\section*{Flow and selectivity}

I take a smooth potential $V(\mathbf x)$ in $n\ge2$ Cartesian coordinates. Its Hessian $H$ has eigenvalues $\lambda_1\le\dots\le\lambda_n$, and $\mathbf v$ is the unit eigenvector of $\lambda_1$. The index of a stationary point is the number of negative eigenvalues there. Reversing the force component along $\mathbf v$ gives
\begin{equation}
\gamma\frac{d\mathbf x}{dt}=-R\,\nabla V,\qquad R=I-2\mathbf v\mathbf v^{T},
\end{equation}
where $t$ is search time and $\gamma>0$ is a drag coefficient of my choosing. Since $R^2=I$, the flow has the same stationary points as $V$.

At such a point I assume that no eigenvalue vanishes and that $\lambda_1$ is simple. Then $R$ is smooth nearby, its derivative multiplies $\nabla V=0$, and the Jacobian is $J=-RH/\gamma$. Because $R$ and $H$ share eigenvectors, the exponents of small displacements are
\begin{equation}\label{eq:exponents}
\mu_1=\frac{\lambda_1}{\gamma},\qquad \mu_i=-\frac{\lambda_i}{\gamma}\quad(i\ge2).
\end{equation}
All are negative if and only if $\lambda_1<0<\lambda_2$. A minimum has $\mu_1>0$, and a point of index two or more has $\mu_2>0$. By Lyapunov's linearisation theorem these points are unstable, while index-one saddles attract.

I cannot drop simplicity. In scaled units take $V=\pm(q^2/2+q^4/4)$, with $q$ the radius in a plane. The radial curvature is $\pm(1+3q^2)$ and the tangential curvature is $\pm(1+q^2)$. For $q>0$ the lowest mode is tangential with the upper sign and radial with the lower, so both signs give $\dot q=-q-q^3$. A minimum or maximum with $\lambda_1=\lambda_2\ne0$ can therefore attract.

\section*{Dimensional analysis of the adatom model}

I represent a Ga adatom on GaAs(001) by a point on the model surface
\begin{equation}
V=\frac{E_x}{2}\Big(1-\cos\frac{2\pi x}{a}\Big)+\frac{E_y}{2}\Big(1-\cos\frac{2\pi y}{a}\Big)-Fx .
\end{equation}
The period $a$, the corrugations $E_x,E_y>0$ and the force $F\ge0$, which biases the adatom towards an incorporation site, are assumed parameters. Together with $\gamma$ they make five quantities in three dimensions (energy, length, time), leaving two groups:
\begin{equation}
r=\frac{E_y}{E_x},\qquad f=\frac{Fa}{\pi E_x}.
\end{equation}
With $X=2\pi x/a$ and $Y=2\pi y/a$, the potential in units of $E_x/2$ is
\begin{equation}
U=1-\cos X+r(1-\cos Y)-fX .
\end{equation}
From here on I measure curvatures in $K=2\pi^2E_x/a^2$ and time in $\gamma/K$. The drag sets the clock and has no effect on which points attract.

Stationary points satisfy $\sin X=f$ and $\sin Y=0$, and the Hessian is $\mathrm{diag}(\cos X,\,r\cos Y)$. For $f<1$ I define
\begin{equation}
c=\sqrt{1-f^2},\qquad m=\min(c,r),\qquad \kappa=\frac{\max(c,r)}{m}.
\end{equation}
For $c\ne r$, Eq.~\eqref{eq:exponents} gives the following in each cell.

\begin{center}
\begin{tabular}{llll}
Point & $(X,Y)$ & Curvatures & Exponents\\
\hline
Minimum $M$ & $(\arcsin f,\,0)$ & $c,\ r$ & $+m,\ -\kappa m$\\
Saddle $S_x$ & $(\pi-\arcsin f,\,0)$ & $-c,\ r$ & $-m,\ -\kappa m$\\
Saddle $S_y$ & $(\arcsin f,\,\pi)$ & $c,\ -r$ & $-m,\ -\kappa m$\\
Maximum $P$ & $(\pi-\arcsin f,\,\pi)$ & $-c,\ -r$ & $+m,\ -\kappa m$
\end{tabular}
\end{center}

One rate, $m$, thus governs both the escape from $M$ and $P$ and the slow approach to the saddles.

\section*{Weak and strong bias}

The barrier for the hop from $M$ over $S_x$, in the direction of the bias, is
\begin{equation}
\Delta E=E_x\,(c-f\arccos f).
\end{equation}
For $f\ll1$, Taylor expansion gives
\begin{equation}
\frac{\Delta E}{E_x}=1-\frac{\pi f}{2}+\frac{f^2}{2}+O(f^4),\qquad c=1-\frac{f^2}{2}+O(f^4).
\end{equation}
A weak bias lowers the barrier at first order but changes the exponents at second order.

For $\epsilon=1-f\ll1$, I integrate $d\Delta E/d\epsilon=E_x\arccos(1-\epsilon)$ from $\epsilon=0$, using $\arccos(1-\epsilon)=\sqrt{2\epsilon}\,(1+\epsilon/12+\dots)$. This gives
\begin{equation}\label{eq:fold}
\frac{\Delta E}{E_x}=\frac{(2\epsilon)^{3/2}}{3}\Big(1+\frac{\epsilon}{20}+\dots\Big),\qquad
c=\sqrt{2\epsilon}\,\Big(1-\frac{\epsilon}{4}+\dots\Big).
\end{equation}
At $f=1$ the points $M$ and $S_x$ merge and an exponent vanishes. For $f>1$ no stationary point remains.

\section*{Small and large anisotropy}

For $r<c$ the unstable direction at $M$ is $y$; for $r>c$ it is $x$. The crossover $r=c$, where $\lambda_1$ is double at $M$ and $P$, lies for $r<1$ at
\begin{equation}
f_*=\sqrt{1-r^2}.
\end{equation}

To see what this does to a search for the biased hop, I start on the invariant line $Y=0$ between $M$ and $S_x$, where $\sin X>f$. Where $\cos X<r$ the $x$ force is reversed and $\dot X=\sin X-f>0$. Where $\cos X>r$ the point slides back towards $M$. A start on this segment therefore reaches $S_x$ if its distance from $M$ exceeds
\begin{equation}
d=\frac{a}{2\pi}\,(\arccos m-\arccos c).
\end{equation}
For $r\ge c$ this distance is zero. Expanding the arccosine at the two ends of $0<r<c$ gives
\begin{equation}
\frac{2\pi d}{a}=
\begin{cases}
\arcsin c-r+O(r^3), & r\ll c,\\[4pt]
\dfrac{c-r}{f}-\dfrac{c\,(c-r)^2}{2f^3}+\dots, & c-r\ll f^2 .
\end{cases}
\end{equation}

\section*{Finite steps}

An explicit Euler step of scaled length $h>0$ multiplies each linear mode by $1+h\mu$. A positive exponent gives a multiplier above one, so $M$ and $P$ stay unstable for every $h$. The saddles are linearly stable for $h<2/(\kappa m)$.

The larger of $|1-hm|$ and $|1-h\kappa m|$ is least when the two multipliers are opposite, at $h=2/(c+r)$. The contraction factor $\rho$ and the number $N$ of steps per e-fold reduction of the error are then
\begin{equation}
\rho=\frac{\kappa-1}{\kappa+1},\qquad N=-\frac1{\ln\rho}=\frac{1}{2\,\mathrm{artanh}(1/\kappa)} .
\end{equation}
Their limits follow from the series of the logarithm:
\begin{equation}
N=\frac{\kappa}{2}-\frac{1}{6\kappa}+\dots\quad(\kappa\gg1),\qquad
\frac1N=\ln\frac2\delta+\frac\delta2+\dots\quad(\delta=\kappa-1\ll1).
\end{equation}
The cost grows as $c/(2r)$ for $r\ll c$ and as $r/(2c)$ for $r\gg c$, and it is least at the crossover. For $\epsilon\ll\min(1,r^2)$, Eq.~\eqref{eq:fold} gives
\begin{equation}\label{eq:cost}
N=\frac{r}{2\sqrt{2\epsilon}}\Big[1+\Big(\frac14-\frac{2}{3r^2}\Big)\epsilon+\dots\Big].
\end{equation}
To leading order $N=(r/2)\,[E_x/(3\Delta E)]^{1/3}$, so the cost diverges as the inverse cube root of the vanishing barrier.

\section*{A misaligned mode}

I now return to the continuous flow and rotate $\mathbf v$ in the plane by a fixed angle $0\le\theta\le\pi/2$ away from the lowest mode. In the Hessian eigenbasis,
\begin{equation}
J=\begin{pmatrix}\lambda_1\cos2\theta&\lambda_2\sin2\theta\\ \lambda_1\sin2\theta&-\lambda_2\cos2\theta\end{pmatrix},
\end{equation}
with determinant $-\lambda_1\lambda_2$ and trace $(\lambda_1-\lambda_2)\cos2\theta$. At $M$ and $P$ the determinant is negative, so one exponent stays positive at every angle. At either saddle
\begin{equation}
\mu^2+(c+r)\cos2\theta\;\mu+cr=0,
\end{equation}
and linear stability holds if and only if $\theta<\pi/4$. The discriminant vanishes, and the approach turns from a node into a spiral, at
\begin{equation}
\theta_c=\frac\pi4-\arctan\kappa^{-1/2}.
\end{equation}
For $\delta\ll1$ this is $\delta/4-\delta^2/8+\dots$, and for $\kappa\gg1$ it is $\pi/4-\kappa^{-1/2}+\kappa^{-3/2}/3-\dots$.

Let $s$ be the slowest decay rate. Perturbing the root $\mu=-m$ at small angles, and taking the real part $-(c+r)\cos(2\theta)/2$ in the spiral regime, I find
\begin{equation}
s=
\begin{cases}
m\,(1+2\theta^2/\rho+\dots), & \theta\ll\theta_c,\\[2pt]
(c+r)\,\eta\,(1-2\eta^2/3+\dots), & \theta>\theta_c,\ \ 0<\eta=\pi/4-\theta\ll1 .
\end{cases}
\end{equation}
A small misalignment speeds up the slow mode, whereas the attraction vanishes linearly as $\theta$ approaches $\pi/4$.

\section*{Numbers for the model surface}

I assume $a$ = 0.4 nm, $E_x$ = 1.2 eV and $E_y$ = 0.6 eV, so the results belong to the model. They give $r$ = 0.500 and $K$ = 1.48 eV/\AA$^2$. The crossover lies at $F$ = 8.16 eV/nm, and the barrier vanishes at $F$ = 9.42 eV/nm. Three assumed forces sample weak bias, the neighbourhood of the crossover and the neighbourhood of the merger.

\begin{center}
\begin{tabular}{lccc}
$F$ (eV/nm) & 1 & 8 & 9.4\\
\hline
$f$ & 0.106 & 0.849 & 0.997\\
$\Delta E$ (meV) & 1006.8 & 67.0 & 0.153\\
$m$ & 0.500 & 0.500 & 0.0725\\
$\kappa$ & 1.99 & 1.06 & 6.90\\
$d$ (\AA) & 0.599 & 0.021 & 0\\
$N$ & 0.904 & 0.279 & 3.43\\
$\theta_c$ (degrees) & 9.7 & 0.8 & 24.2
\end{tabular}
\end{center}

At the strongest bias, Eq.~\eqref{eq:cost} gives $N$ = 3.448 at leading order and 3.426 with its correction, against 3.426 from the closed form. Of the three cases, the one nearest the crossover needs the fewest steps and spirals at the smallest misalignment. The weakest bias needs the largest initial displacement to find the biased hop. At the strongest bias every start between $M$ and $S_x$ on $Y=0$ flows to $S_x$, but the final convergence takes the most steps.

The distance $\epsilon=1-f$ from the merger sets this cost, and I plot $N$ against it at $r$ = 0.500, comparing the closed form with Eq.~\eqref{eq:cost} at leading order and with its correction. At small $\epsilon$, where the strongest bias lies, all three curves follow the $\epsilon^{-1/2}$ divergence. Towards the crossover, which lies beyond the plotted range at $\epsilon$ = 0.134, both approximations overestimate the cost, the corrected one by less.

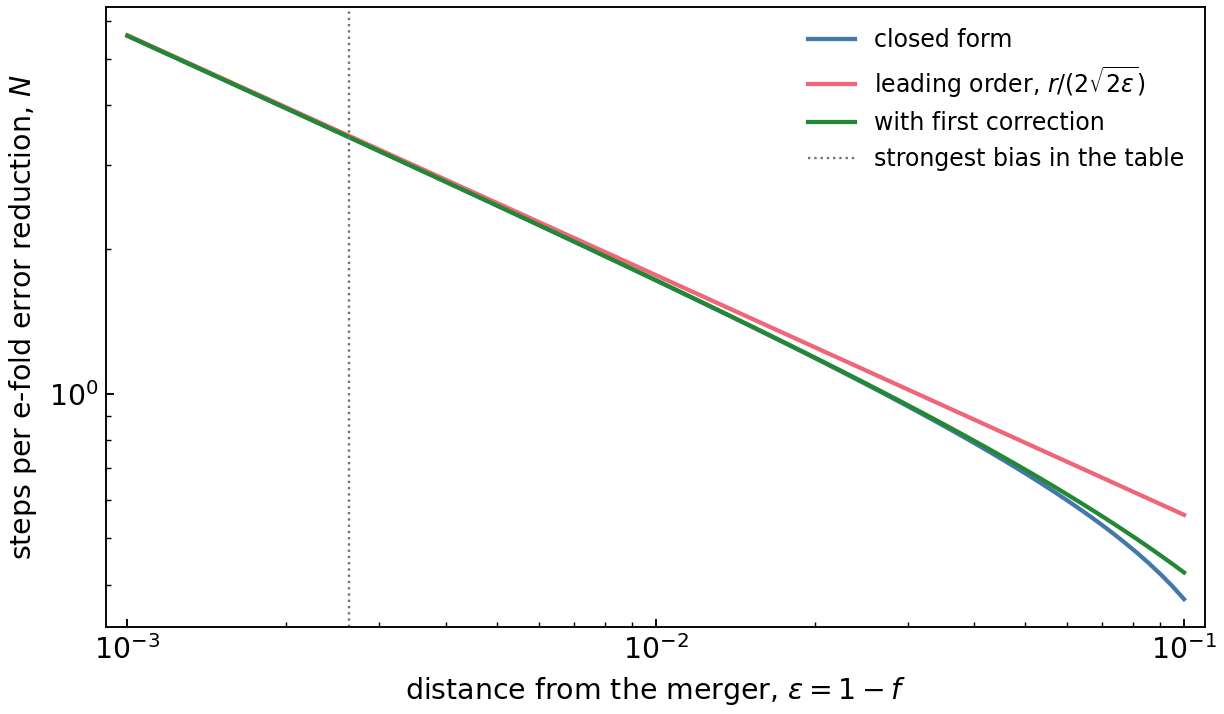

